# Pressure shift of the carbonyl decomposition temperature

A metal $M$ and carbon monoxide form a volatile carbonyl,

$$M(\mathrm{s}) + n\,\mathrm{CO}(\mathrm{g}) = M(\mathrm{CO})_n(\mathrm{g}), \qquad n \ge 2 .$$

Read from right to left, the reaction deposits metal. The problems below derive how the temperature of a given degree of decomposition moves with the total pressure, and end with W(CO)$_6$ in a low-pressure deposition reactor.

**Premises and conventions**

- The gas is ideal and consists of CO, the carbonyl and an inert carrier. No other reaction takes place, and no carbonyl condenses.
- The solid is pure metal, is present throughout, and has a chemical potential that does not depend on pressure.
- $H$ and $S$ are the standard enthalpy and entropy of the reaction as written, per mole of carbonyl formed. $H$ is negative and does not depend on temperature.
- $P$ is the total pressure, $P^\circ$ = 100000 Pa the standard pressure, and $R$ the gas constant.
- The *CO conversion* $x$ is the fraction of all CO units, free and bound, that is bound in the carbonyl, with $0<x<1$.
- The *carrier ratio* $b \ge 0$ is the number of carrier atoms per CO unit.

If all CO enters as carbonyl, $x$ is also the fraction of the carbonyl feed that remains undecomposed. The same variable therefore describes formation and decomposition.

## Problem 1: Partial pressures at a given conversion

Express the partial pressures of CO and carbonyl through $x$, $b$, $n$ and $P$. Then write the reaction quotient

$$Q = \frac{p_{\mathrm{carb}}/P^\circ}{(p_{\mathrm{CO}}/P^\circ)^n}$$

in these variables.

### Solution

Take one mole of CO units. Of these, $x$ moles are bound, and each carbonyl molecule holds $n$ of them. The gas therefore contains

| Species | Amount in moles |
|---|---|
| carbonyl | $x/n$ |
| free CO | $1-x$ |
| carrier | $b$ |

The total amount of gas is

$$D = 1 - x + \frac{x}{n} + b .$$

In an ideal gas each partial pressure is the mole fraction times $P$:

$$p_{\mathrm{carb}} = \frac{x}{n}\,\frac{P}{D}, \qquad p_{\mathrm{CO}} = (1-x)\,\frac{P}{D}.$$

The quotient has one factor $P/D$ in the numerator and $n$ such factors in the denominator, so

$$Q = \frac{x/n}{(1-x)^n}\left(\frac{D\,P^\circ}{P}\right)^{n-1}.$$

At fixed $x$ and $b$ the amount $D$ is fixed too, and $Q$ is proportional to $P^{-(n-1)}$. The exponent counts the net loss of gas molecules: $n$ molecules of CO become one molecule of carbonyl.

## Problem 2: The quotient grows with conversion

Show that $Q$ increases with $x$ at fixed $P$ and $b$, and that $\ln Q$ takes every real value once as $x$ runs from 0 to 1.

### Solution

The logarithm of the quotient is

$$\ln Q = \ln\frac{x}{n} - n\ln(1-x) + (n-1)\ln D - (n-1)\ln\frac{P}{P^\circ}.$$

With $\partial D/\partial x = -(n-1)/n$ its derivative is

$$\frac{\partial \ln Q}{\partial x} = \frac{1}{x} + \frac{n}{1-x} - \frac{(n-1)^2}{nD}.$$

The last term is the one that could spoil the sign. Since $D > 1-x$ and $(n-1)^2/n < n$,

$$\frac{(n-1)^2}{nD} < \frac{(n-1)^2}{n(1-x)} < \frac{n}{1-x}.$$

The derivative is therefore larger than $1/x$, hence positive.

For $x \to 0$ the term $\ln(x/n)$ tends to $-\infty$ while the others stay finite. For $x \to 1$ the term $-n\ln(1-x)$ tends to $+\infty$, while $D$ tends to the positive value $1/n+b$. As $\ln Q$ is continuous and increasing, it takes each real value once.

## Problem 3: The equilibrium condition

At fixed $T$ and $P$, find the conversion that minimises the Gibbs energy of gas and solid together.

### Solution

For one mole of CO units and an initial amount $m$ of metal (all of it counted before any is bound),

$$G = \left(m-\frac{x}{n}\right)\mu_M + \frac{x}{n}\,\mu_{\mathrm{carb}} + (1-x)\,\mu_{\mathrm{CO}} + b\,\mu_{\mathrm{carrier}},$$

where each gas has $\mu_i = \mu_i^\circ(T) + RT\ln(p_i/P^\circ)$.

Differentiation with respect to $x$ acts on the amounts and on the chemical potentials. The second part is

$$RT\sum_i n_i\,\frac{1}{p_i}\frac{\partial p_i}{\partial x} = RT\,\frac{D}{P}\sum_i \frac{\partial p_i}{\partial x} = 0,$$

because $n_i/p_i = D/P$ for every gas and the partial pressures add up to the fixed $P$. What remains is

$$\frac{\partial G}{\partial x} = \frac{1}{n}\left(\mu_{\mathrm{carb}} - \mu_M - n\mu_{\mathrm{CO}}\right) = \frac{1}{n}\left(\Delta G^\circ + RT\ln Q\right),$$

with $\Delta G^\circ = \mu_{\mathrm{carb}}^\circ - \mu_M - n\mu_{\mathrm{CO}}^\circ$.

Define $\ln K = -\Delta G^\circ/(RT)$. The derivative vanishes when

$$\ln Q(x,P) = \ln K(T).$$

By Problem 2 this happens at one value of $x$. Below it the derivative is negative and above it positive, so the stationary point is the minimum. A gas with $Q > K$ lowers its Gibbs energy by reducing $x$, that is, by depositing metal.

## Problem 4: Why there is a decomposition temperature

Find $\ln K$ as a function of $1/T$. Show that the equilibrium conversion falls on heating at fixed $P$ and $b$, and solve for the temperature $T_x$ that belongs to a chosen $x$.

### Solution

A temperature-independent $H$ means that the reaction heat capacity is zero. The reaction entropy $S$ is then also independent of temperature, and $\Delta G^\circ = H - TS$. Therefore

$$\ln K = -\frac{H}{R}\,\frac{1}{T} + \frac{S}{R}, \qquad \frac{d\ln K}{d(1/T)} = -\frac{H}{R} > 0 .$$

Heating lowers $1/T$ and thus lowers $\ln K$. At equilibrium $\ln Q$ must fall by the same amount. Since $\ln Q$ increases with $x$, the conversion $x$ falls. The carbonyl decomposes further at every step up in temperature.

Setting $\ln K = \ln Q$ and solving gives

$$\frac{1}{T_x} = \frac{S - R\ln Q(x,P)}{H}.$$

With $H<0$ this is a positive temperature if $S < R\ln Q$. Above $T_x$ the equilibrium gas holds a smaller bound fraction than $x$, and below $T_x$ a larger one. This makes $T_x$ the decomposition temperature for the chosen residual fraction $x$.

## Problem 5: The pressure shift

Keep $x$ and $b$ fixed and change the total pressure. Find $d(1/T_x)/d\ln P$ and the direction in which $T_x$ moves.

### Solution

Insert the quotient of Problem 1 into the equilibrium condition:

$$-\frac{H}{R}\,\frac{1}{T_x} + \frac{S}{R} = \ln\left[\frac{x}{n}\,\frac{D^{\,n-1}}{(1-x)^n}\right] - (n-1)\ln\frac{P}{P^\circ}.$$

The bracket and $S/R$ are constant along the change. Taking differentials leaves

$$-\frac{H}{R}\,d\!\left(\frac{1}{T_x}\right) = -(n-1)\,d\ln P,$$

and therefore

$$\boxed{\;\left(\frac{\partial(1/T_x)}{\partial\ln P}\right)_{x,b} = \frac{(n-1)R}{H}\;}$$

The right-hand side is negative because $H<0$ and $n \ge 2$. A rise in pressure lowers $1/T_x$, so **the temperature of equal conversion rises with total pressure**. In terms of $T_x$ itself, $d(1/T_x) = -dT_x/T_x^2$ gives

$$\left(\frac{\partial T_x}{\partial\ln P}\right)_{x,b} = \frac{(n-1)RT_x^2}{|H|} > 0 .$$

Two consequences follow.

1. The slope contains neither $x$ nor $b$. In a plot of $1/T_x$ against $\ln P$, the lines for different conversions are parallel.
2. The slope does not depend on how the reaction is scaled. Written per mole of CO, the enthalpy is $H/n$ and the net loss of gas is $(n-1)/n$. Their ratio is unchanged. Mixing an enthalpy per CO with a gas loss per carbonyl would make the slope too large by the factor $n$.

## Problem 6: Finite pressure changes and the carrier gas

(a) Integrate the result between two pressures. (b) Find the shift when carrier gas is added at fixed total pressure. (c) Find the shift when the total pressure is raised by carrier gas alone, with $P/D$ held fixed.

### Solution

**(a)** The slope is constant, so

$$\frac{1}{T_2} = \frac{1}{T_1} + \frac{(n-1)R}{H}\ln\frac{P_2}{P_1},$$

provided that the right-hand side is positive. Equal pressure ratios give equal steps in $1/T_x$. The steps in $T_x$ grow with temperature, since $\partial T_x/\partial\ln P$ is proportional to $T_x^2$.

**(b)** In Problem 1 the pressure and the carrier ratio enter $Q$ through the combination $P/D$. The general shift at fixed $x$ is therefore

$$d\!\left(\frac{1}{T_x}\right) = \frac{(n-1)R}{H}\,d\ln\frac{P}{D}.$$

If the carrier raises $D$ from $D_1$ to $D_2$ at fixed $P$, then

$$\frac{1}{T_2} = \frac{1}{T_1} - \frac{(n-1)R}{H}\ln\frac{D_2}{D_1}.$$

The added term is positive, so $T_x$ falls. Dilution at fixed total pressure acts like a reduction of pressure.

**(c)** With $P/D$ fixed, the partial pressures of CO and carbonyl at the given $x$ do not change. Neither does $Q$, and $T_x$ stays where it is. The boxed result therefore belongs to a pressure change at fixed carrier ratio: the whole gas mixture is compressed or expanded.

## Problem 7: W(CO)$_6$ in a low-pressure deposition reactor

A reactor is fed with W(CO)$_6$ and argon, with $b$ = 2 argon atoms per CO unit. The gas keeps this ratio throughout. Tungsten is present as a pure solid. The chosen residual fraction is $x$ = 10⁻⁶.

The thermochemistry is that of a model hexacarbonyl with an assumed $H$ = −220 kJ/mol and an assumed $S$ = −700 J/(mol K). The temperatures and energies below are results of this model.

(a) Find $T_x$ at 10 Pa. (b) Use the pressure shift to find $T_x$ at 100 Pa and 1000 Pa. (c) Find $T_x$ at 10 Pa when the carrier ratio is raised to 8. (d) Decide whether gas with the residual fraction $x$ tends to deposit tungsten at a substrate temperature $T_s$ = 500 K, and how the driving force changes with pressure. The gas at the substrate has the temperature $T_s$.

### Solution

For W(CO)$_6$, $n=6$ and $n-1=5$.

**(a)** The amount of gas per mole of CO units is $D$ = 3.00. At 10 Pa the quotient of Problem 1 gives $\ln Q$ = 35.9, and Problem 4 gives

$$T_x = \frac{H}{S - R\ln Q},$$

which is 220.3 K.

**(b)** The slope is $5R/H$. A tenfold rise in pressure changes $1/T_x$ by $(5R/H)\ln 10$, so the quantity $1000\ \mathrm{K}/T_x$ drops by 0.435 for each factor of ten. Starting from part (a):

| $P$ in Pa | $1000\ \mathrm{K}/T_x$ | $T_x$ in K |
|---|---|---|
| 10 | 4.54 | 220.3 |
| 100 | 4.10 | 243.6 |
| 1000 | 3.67 | 272.5 |

The first factor of ten raises $T_x$ by 23.3 K and the second by 28.9 K. The second step is larger, as the factor $T_x^2$ requires.

The decomposition temperature $T_x$ is plotted against the total pressure for three residual fractions $x$, with $b$ = 2, $H$ = −220 kJ/mol and $S$ = −700 J/(mol K) held fixed. Each curve rises and becomes steeper towards high pressure on the logarithmic pressure axis. At any given pressure, a smaller residual fraction requires a higher temperature.

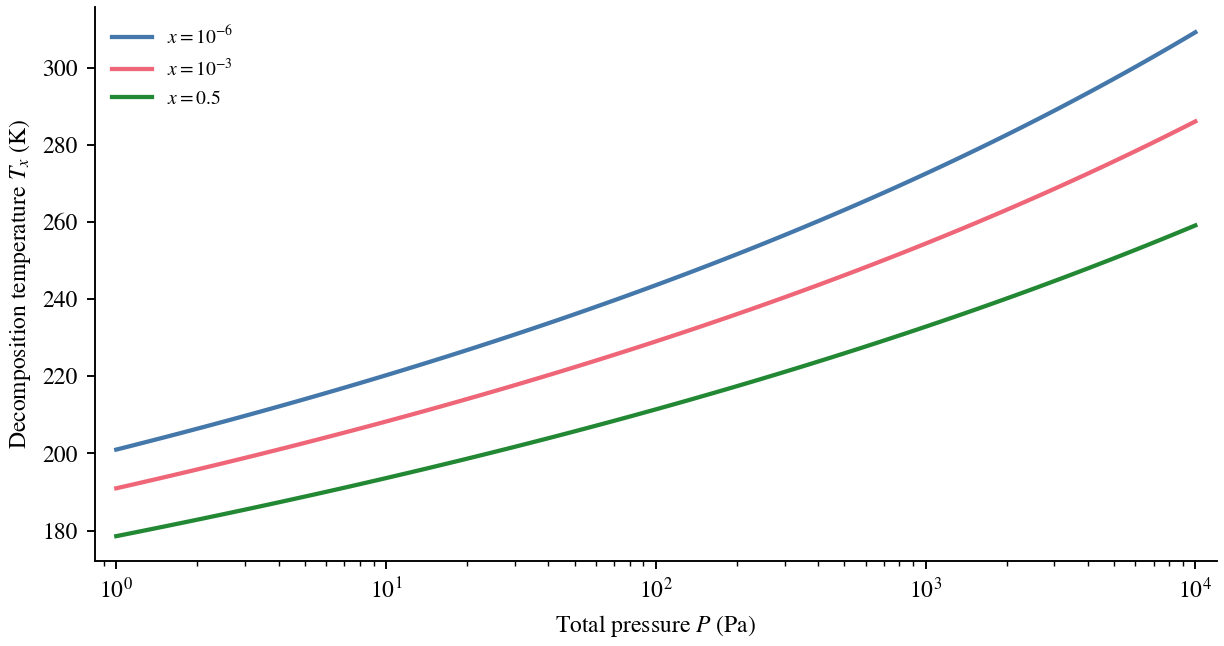

**(c)** The added argon raises $D$ from 3.00 to 9.00. With the formula of Problem 6(b), $T_x$ falls from 220.3 K to 210.6 K at the same total pressure.

**(d)** Let $\Delta G$ be the reaction Gibbs energy of carbonyl formation at the chosen composition. From Problems 3 and 4,

$$\Delta G(T_s) = H - T_s\,(S - R\ln Q) = H\left(1 - \frac{T_s}{T_x}\right).$$

The substrate is hotter than $T_x$ at all three pressures. Since $H<0$, $\Delta G$ is positive: formation of carbonyl is uphill, and deposition of tungsten lowers the Gibbs energy. Per mole of carbonyl decomposed, the driving force $\Delta G(T_s)$ is

| $P$ in Pa | Driving force in kJ/mol |
|---|---|
| 10 | 279.4 |
| 100 | 231.5 |
| 1000 | 183.7 |

At fixed $T_s$ and composition, $\Delta G$ contains the pressure through $RT_s\ln Q$. Each factor of ten in pressure therefore reduces the driving force by $5RT_s\ln 10$, which is 47.9 kJ/mol.

Both descriptions express one fact. Compression favours the side with fewer gas molecules, which is the carbonyl. At a fixed temperature this weakens the drive towards deposition, and at a fixed residual fraction it moves the decomposition temperature upwards.